# Ewald sum in an anisotropic dielectric

A supercell calculation of a charged defect describes an infinite lattice of defects, so its energy contains the interaction of each defect with its images. We derive that interaction for a host whose screening depends on direction. We then solve the smallest case, one charge in a hexagonal cell, by a separate route, and compare the two results for a model of the nitrogen vacancy in wurtzite GaN.

## Premises and conventions

- The host is a uniform, linear, local dielectric. Its relative permittivity $\varepsilon$ is a real, symmetric, positive definite $3\times3$ tensor.
- Point charges $q_ie$ sit at distinct positions $\mathbf r_i$ in a cell of volume $V$, repeated on the lattice vectors $\mathbf R$. The reciprocal vectors $\mathbf G$ satisfy $e^{i\mathbf G\cdot\mathbf R}=1$.
- A uniform background of charge $-Qe$ per cell, with $Q=\sum_i q_i$, makes the cell neutral.
- The potential is periodic and averages to zero over the cell.
- The zero of energy is that of the same charges, each isolated in the infinite host.

Units are SI, with $K=e^2/4\pi\varepsilon_0$ = 1.440 eV nm. A charge $qe$ produces the potential $(qe/4\pi\varepsilon_0)\,w(\mathbf r)$, so the kernel $w$ is an inverse length.

## A change of coordinates removes the anisotropy

The kernel of an isolated charge obeys Poisson's equation,

$$-\nabla\cdot\varepsilon\nabla w=4\pi\,\delta(\mathbf r).$$

Introduce the coordinate $\mathbf s=\varepsilon^{-1/2}\mathbf r$, which divides each principal axis by the square root of its permittivity. The operator $\nabla\cdot\varepsilon\nabla$ becomes the ordinary Laplacian in $\mathbf s$. The volume element is $d^3r=\sqrt{\det\varepsilon}\,d^3s$, so $\delta(\mathbf r)=\delta(\mathbf s)/\sqrt{\det\varepsilon}$. The solution that vanishes at infinity is therefore a rescaled Coulomb potential:

$$w(\mathbf r)=\frac{1}{\sqrt{\det\varepsilon}\;D(\mathbf r)},\qquad D^2=|\mathbf s|^2=\mathbf r\cdot\varepsilon^{-1}\mathbf r. \tag{1}$$

For a lattice of charges with its background, Poisson's equation is solved by a Fourier series. The zero average removes the term $\mathbf G=0$:

$$v(\mathbf r)=\frac{4\pi}{V}\sum_{\mathbf G\ne0}\frac{e^{i\mathbf G\cdot\mathbf r}}{\mathbf G\cdot\varepsilon\mathbf G}. \tag{2}$$

The energy per cell is half the integral of charge density times potential. The uniform background drops out of this integral because the potential averages to zero. Subtracting the energy of each isolated charge leaves

$$E=\frac K2\left[\sum_{i\ne j}q_iq_j\,v(\mathbf r_{ij})+\xi\sum_i q_i^2\right],\qquad \xi=\lim_{\mathbf r\to0}\,[v(\mathbf r)-w(\mathbf r)], \tag{3}$$

where $\mathbf r_{ij}=\mathbf r_i-\mathbf r_j$.

Now define the *strained lattice* $\mathbf R'=\varepsilon^{-1/2}\mathbf R$. The strain is a change of coordinates, and no atom moves. This lattice has the volume $V'=V/\sqrt{\det\varepsilon}$ and the reciprocal vectors $\mathbf G'=\varepsilon^{1/2}\mathbf G$. Since $\mathbf G'\cdot\mathbf s=\mathbf G\cdot\mathbf r$ and $G'^2=\mathbf G\cdot\varepsilon\mathbf G$, both (1) and (2) are vacuum expressions in $\mathbf s$, divided by $\sqrt{\det\varepsilon}$. Hence

$$E[\varepsilon;\mathbf R,\mathbf r_i]=\frac{E_{\rm vac}[\varepsilon^{-1/2}\mathbf R,\;\varepsilon^{-1/2}\mathbf r_i]}{\sqrt{\det\varepsilon}}. \tag{4}$$

An isotropic Ewald routine thus gives the anisotropic energy if it is fed the strained cell and positions and its output is divided by $\sqrt{\det\varepsilon}$.

## The general Ewald sum

Choose an inverse length $\eta>0$ and define the short-range part of the kernel,

$$w_{\rm sr}(\mathbf r)=\frac{\operatorname{erfc}(\eta D)}{\sqrt{\det\varepsilon}\;D}.$$

In its Fourier transform, the factor $\sqrt{\det\varepsilon}$ from the volume element cancels the one in the denominator:

$$\int w_{\rm sr}\,e^{-i\mathbf G\cdot\mathbf r}\,d^3r=\frac{4\pi}{G'}\int_0^\infty\operatorname{erfc}(\eta s)\sin(G's)\,ds=\frac{4\pi}{G'^2}\left(1-e^{-G'^2/4\eta^2}\right).$$

At $\mathbf G=0$ this tends to $\pi/\eta^2$. The lattice sum of $w_{\rm sr}$ has these values, divided by $V$, as its Fourier coefficients. Subtracting that lattice sum from (2) leaves a Gaussian-damped series and a constant, so

$$v(\mathbf r)=\sum_{\mathbf R}w_{\rm sr}(\mathbf r+\mathbf R)+\frac{4\pi}{V}\sum_{\mathbf G\ne0}\frac{e^{-\mathbf G\cdot\varepsilon\mathbf G/4\eta^2}}{\mathbf G\cdot\varepsilon\mathbf G}\,e^{i\mathbf G\cdot\mathbf r}-\frac{\pi}{V\eta^2}.$$

For $\xi$, the term $\mathbf R=0$ combines with $-w$ through the limit $[\operatorname{erfc}(\eta D)-1]/D\to-2\eta/\sqrt\pi$. Insertion in (3) gives $E=E_{\rm real}+E_{\rm rec}+E_{\rm self}+E_{\rm bg}$, with

$$\begin{aligned}
E_{\rm real}&=\frac K2\sum_{i,j}{\sum_{\mathbf R}}'q_iq_j\,\frac{\operatorname{erfc}[\eta D(\mathbf r_{ij}+\mathbf R)]}{\sqrt{\det\varepsilon}\;D(\mathbf r_{ij}+\mathbf R)},\\
E_{\rm rec}&=\frac{2\pi K}{V}\sum_{\mathbf G\ne0}|S(\mathbf G)|^2\,\frac{e^{-\mathbf G\cdot\varepsilon\mathbf G/4\eta^2}}{\mathbf G\cdot\varepsilon\mathbf G},\\
E_{\rm self}&=-\frac{K\eta}{\sqrt{\pi\det\varepsilon}}\sum_iq_i^2,\\
E_{\rm bg}&=-\frac{\pi KQ^2}{2V\eta^2}.
\end{aligned}\tag{5}$$

Here $S(\mathbf G)=\sum_iq_ie^{i\mathbf G\cdot\mathbf r_i}$, and the prime omits $\mathbf R=0$ when $i=j$.

The total is independent of $\eta$, because (2) and (3) do not contain it. The background term carries no permittivity at fixed $\eta$, because of the cancellation in the Fourier transform. Distances are measured with $\varepsilon^{-1}$ and wave vectors with $\varepsilon$, so cutoffs at equal damping are ellipsoids in both spaces.

## The smallest model: one charge in a hexagonal cell

Take one charge $qe$ per cell. The cell has two basal edges of length $L$ at an angle $2\pi/3$ and a height $H$ along $z$, so its base area is $A=\sqrt3L^2/2$. Hexagonal symmetry about $z$ requires

$$\varepsilon=\operatorname{diag}(\varepsilon_\perp,\varepsilon_\perp,\varepsilon_\parallel),\qquad\sqrt{\det\varepsilon}=\varepsilon_\perp\sqrt{\varepsilon_\parallel}.$$

By (1), the kernel at a distance $r$ is $1/(\varepsilon_\perp r)$ along the axis and $1/(\sqrt{\varepsilon_\perp\varepsilon_\parallel}\,r)$ in the basal plane. Images stacked along the axis are thus screened by the *perpendicular* component.

The strained cell is again hexagonal, with $L'=L/\sqrt{\varepsilon_\perp}$, $H'=H/\sqrt{\varepsilon_\parallel}$ and $A'=\sqrt3L'^2/2$. Its shape is fixed by one number,

$$\gamma=\frac{H'}{L'}=\frac HL\sqrt{\frac{\varepsilon_\perp}{\varepsilon_\parallel}}. \tag{6}$$

We evaluate the vacuum sum for this cell without any splitting parameter. Write $\mathbf G'$ as an in-plane vector $\mathbf g$ plus an axial component $2\pi l/H'$, with integer $l$. The in-plane vectors form a triangular lattice with lengths

$$g=g_1\sqrt N,\qquad g_1=\frac{4\pi}{\sqrt3\,L'},\qquad N=m^2+mn+n^2,$$

for integers $m,n$. Their scale obeys $2\pi/(A'g_1)=1/L'$. We approach the charge along the axis, from a strained height $0<z'<H'$, and collect three contributions to $v-w$.

**Uniform sheets.** The terms with $\mathbf g=0$ describe charged sheets in the background. With $\sum_{l\ge1}l^{-2}=\pi^2/6$, their value at $z'\to0$ is

$$\frac{4\pi}{A'H'}\sum_{l\ne0}\left(\frac{H'}{2\pi l}\right)^2=\frac{\pi H'}{3A'}=\frac1{L'}\,\frac{2\pi\gamma}{3\sqrt3}.$$

**The other layers.** For $\mathbf g\ne0$, the sum over $l$ is the Fourier series of a periodically repeated exponential:

$$\frac{4\pi}{A'H'}\sum_l\frac{e^{2\pi ilz'/H'}}{g^2+(2\pi l/H')^2}=\frac{2\pi}{A'g}\left[e^{-gz'}+\frac{2\cosh gz'}{e^{gH'}-1}\right].$$

The second term in the bracket comes from the layers above and below the charge. Summed over $\mathbf g$ at $z'=0$, it gives $T(\gamma)/L'$, where

$$T(\gamma)=2\sum_{(m,n)\ne(0,0)}\frac{1}{\sqrt N\left(e^{4\pi\gamma\sqrt{N/3}}-1\right)}. \tag{7}$$

Every term is positive and falls exponentially at large $\gamma$. The six vectors with $N=1$ contribute $12/(e^{4\pi\gamma/\sqrt3}-1)$.

**The charge's own layer.** The first term in the bracket gives $(1/L')\sum e^{-u\sqrt N}/\sqrt N$, with $u=g_1z'$ and the origin omitted. To find its behaviour at small $u$, we use Lorenz's identity for the triangular lattice,

$$Z(t)=\sum_{(m,n)\ne(0,0)}N^{-t}=6\,\zeta(t)\,\lambda(t),\qquad\lambda(t)=1-2^{-t}+4^{-t}-5^{-t}+\dots$$

Here $\zeta$ is Riemann's function, and $\lambda$ is the Dirichlet series whose signs repeat with period 3. The lattice sum converges for $\operatorname{Re}t>1$, and the product continues it analytically. Since $\lambda(1)=\pi/(3\sqrt3)$, the pole of $Z$ at $t=1$ has the residue $2\pi/\sqrt3$.

Insert the Mellin representation of the exponential and move the contour to the left, past the poles at $p=1$ and $p=0$:

$$\sum_{(m,n)\ne(0,0)}\frac{e^{-u\sqrt N}}{\sqrt N}=\frac1{2\pi i}\int_{2-i\infty}^{2+i\infty}\Gamma(p)\,u^{-p}\,Z\!\left(\frac{p+1}2\right)dp=\frac{4\pi}{\sqrt3\,u}+Z(\tfrac12)+O(u).$$

After division by $L'$, the first term equals $1/z'$. This is the bare potential that (3) subtracts, so $Z(\frac12)/L'$ remains.

Writing each inverse square root in $\lambda(\frac12)$ as a Gaussian integral and summing the geometric series gives

$$\lambda(\tfrac12)=\frac2{\sqrt\pi}\int_0^\infty\frac{dx}{1+2\cosh x^2}.$$

The values are $\lambda(\frac12)$ = 0.480868 and $\zeta(\frac12)$ = −1.46035, so $Z(\frac12)$ = −4.21342.

**Result.** Add the three contributions and apply (4), using $L'\sqrt{\det\varepsilon}=L\sqrt{\varepsilon_\perp\varepsilon_\parallel}$:

$$E=\frac{Kq^2\,M(\gamma)}{2L\sqrt{\varepsilon_\perp\varepsilon_\parallel}},\qquad M(\gamma)=6\,\zeta(\tfrac12)\,\lambda(\tfrac12)+\frac{2\pi\gamma}{3\sqrt3}+T(\gamma). \tag{8}$$

The energy consists of two closed terms and one exponentially convergent series. The tensor enters through the geometric mean in the prefactor and through the shape $\gamma$.

## Numbers for a nitrogen vacancy in GaN

We represent the vacancy by a point charge with $q$ = 1 in a fully relaxed host, so the static permittivity applies. Along the $c$ axis we use the compiled value $\varepsilon_\parallel$ = 10.4 (Ioffe Institute). We assume $\varepsilon_\perp$ = 9.0 and the lattice constants $a$ = 0.32 nm and $c$ = 0.52 nm. The energies below belong to this model.

A $3\times3\times2$ supercell has $L=3a$ = 0.960 nm and $H=2c$ = 1.04 nm. The strain changes its aspect ratio from $H/L$ = 1.083 to $\gamma$ = 1.008. The three terms of $M$ are -4.21342 from the charge's own layer, 1.21861 from the sheets and 0.00804 from the other layers. Of the last, the shell $N=1$ supplies 0.00802. Their sum is $M$ = -2.98677, and (8) gives $E$ = -231.534 meV.

For comparison we evaluate the general sum (5) on the unstrained cell. With one charge, $|S|^2=Q^2=q^2$, and the two quadratic forms are

$$D^2=\frac{L^2N}{\varepsilon_\perp}+\frac{H^2l^2}{\varepsilon_\parallel},\qquad\mathbf G\cdot\varepsilon\mathbf G=\frac{16\pi^2\varepsilon_\perp N}{3L^2}+\frac{4\pi^2\varepsilon_\parallel l^2}{H^2}.$$

Three choices of $\eta$ give the following energies, in meV.

| $\eta$ (nm$^{-1}$) | $E_{\rm real}$ | $E_{\rm rec}$ | $E_{\rm self}$ | $E_{\rm bg}$ | Total |
|---|---|---|---|---|---|
| 5 | 15.367 | 2.054 | -139.955 | -109.000 | -231.534 |
| 7 | 0.936 | 19.079 | -195.937 | -55.612 | -231.534 |
| 9 | 0.028 | 53.999 | -251.919 | -33.642 | -231.534 |

Each of the four parts changes with $\eta$, while the total agrees with (8) in every printed digit.

The negative sign means that the periodic array lies below the isolated vacancy in energy. To recover the isolated value within the model, subtract $E$ from the supercell energy, which raises it by 232 meV. The correction scales as $q^2$, so for $q=3$ it is 2.08 eV. At fixed cell shape it scales as $1/L$.

## What a scalar permittivity misses

Written out in the cell dimensions, (8) reads

$$E=Kq^2\left[\frac{Z(\frac12)+T(\gamma)}{2L\sqrt{\varepsilon_\perp\varepsilon_\parallel}}+\frac{\pi H}{6A\,\varepsilon_\parallel}\right]. \tag{9}$$

The negative term of the charge's own layer is screened by $\sqrt{\varepsilon_\perp\varepsilon_\parallel}$, and the positive sheet term by $\varepsilon_\parallel$. No single scalar reproduces both unless $\varepsilon_\perp=\varepsilon_\parallel$.

Consider the scalar $\bar\varepsilon=(\det\varepsilon)^{1/3}$ = 9.44, which preserves the determinant. It gives the energy $E_{\rm sc}=Kq^2M(H/L)/(2L\bar\varepsilon)$. The table compares the two energies for four cell shapes.

| Supercell | $H/L$ | $\gamma$ | $E$ (meV) | $E_{\rm sc}$ (meV) |
|---|---|---|---|---|
| $6\times6\times2$ | 0.542 | 0.504 | -126.7 | -131.3 |
| $5\times5\times3$ | 0.975 | 0.907 | -144.2 | -144.1 |
| $3\times3\times2$ | 1.083 | 1.008 | -231.5 | -230.2 |
| $3\times3\times6$ | 3.250 | 3.023 | -43.2 | -22.5 |

The scalar is off by less than 1 percent in the two middle rows, but by 48 percent in the elongated cell. To see why, eliminate $L$ from (8) in favour of the volume $V=AH$:

$$E=\frac{Kq^2}{2\bar\varepsilon V^{1/3}}\,F(\gamma),\qquad F(\gamma)=\left(\frac{\sqrt3\,\gamma}{2}\right)^{1/3}M(\gamma). \tag{10}$$

The scalar result is the same expression with $F(H/L)$ in place of $F(\gamma)$. To first order in the anisotropy, its error is therefore proportional to the slope of $F$. The function has a minimum at $\gamma$ = 0.928, where $F$ = −2.861 and the slope vanishes. The two middle cells lie near this minimum. The elongated cell lies far from it, and there the two terms of (9) also partly cancel, which enlarges the relative error.

The cancellation is complete at $\gamma$ = 3.48, where $M$ passes through zero. By (6), this occurs at $H/L$ = 3.75 in the model, whereas any scalar permittivity places it at $H/L$ = 3.48. Beyond that height the sheet term dominates, and $E$ grows linearly with $H$ at fixed $L$. Lengthening the cell along $c$ alone therefore does not approach the isolated vacancy, while enlarging all edges in proportion sends $E$ to zero as $1/L$.

Equation (10) reduces the comparison at fixed volume to $F(\gamma)$ for the tensor and $F(H/L)$ for the scalar, plotted here against $H/L$ for $\varepsilon_\perp$ = 9.0 and $\varepsilon_\parallel$ = 10.4, with the four supercells of the table marked. The curves cross near their flat minima, where the two middle cells lie, and the scalar energy is too low in flatter cells and too high in elongated ones. It passes through zero at $H/L$ = 3.48, before the tensor result does at 3.75.

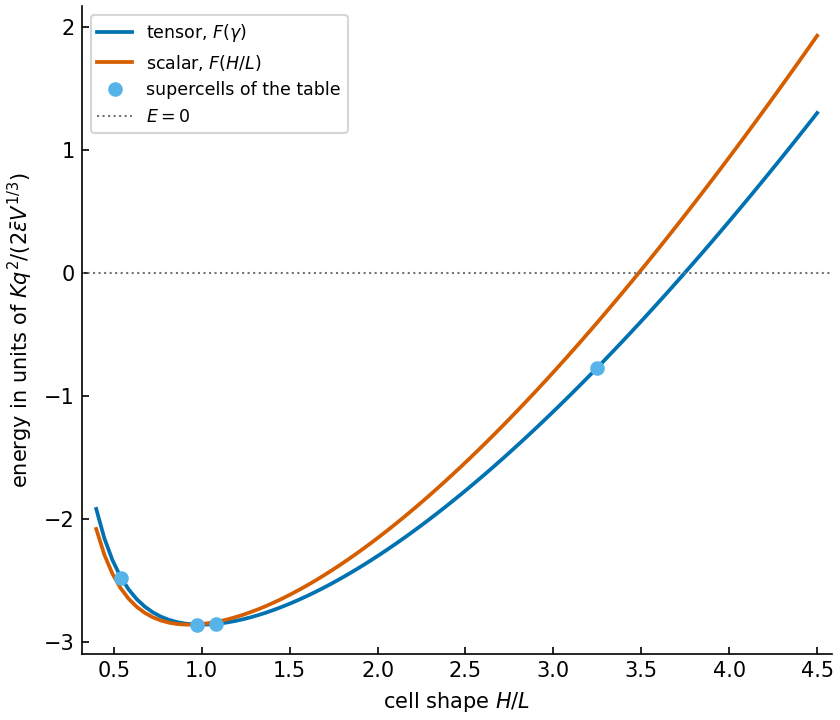

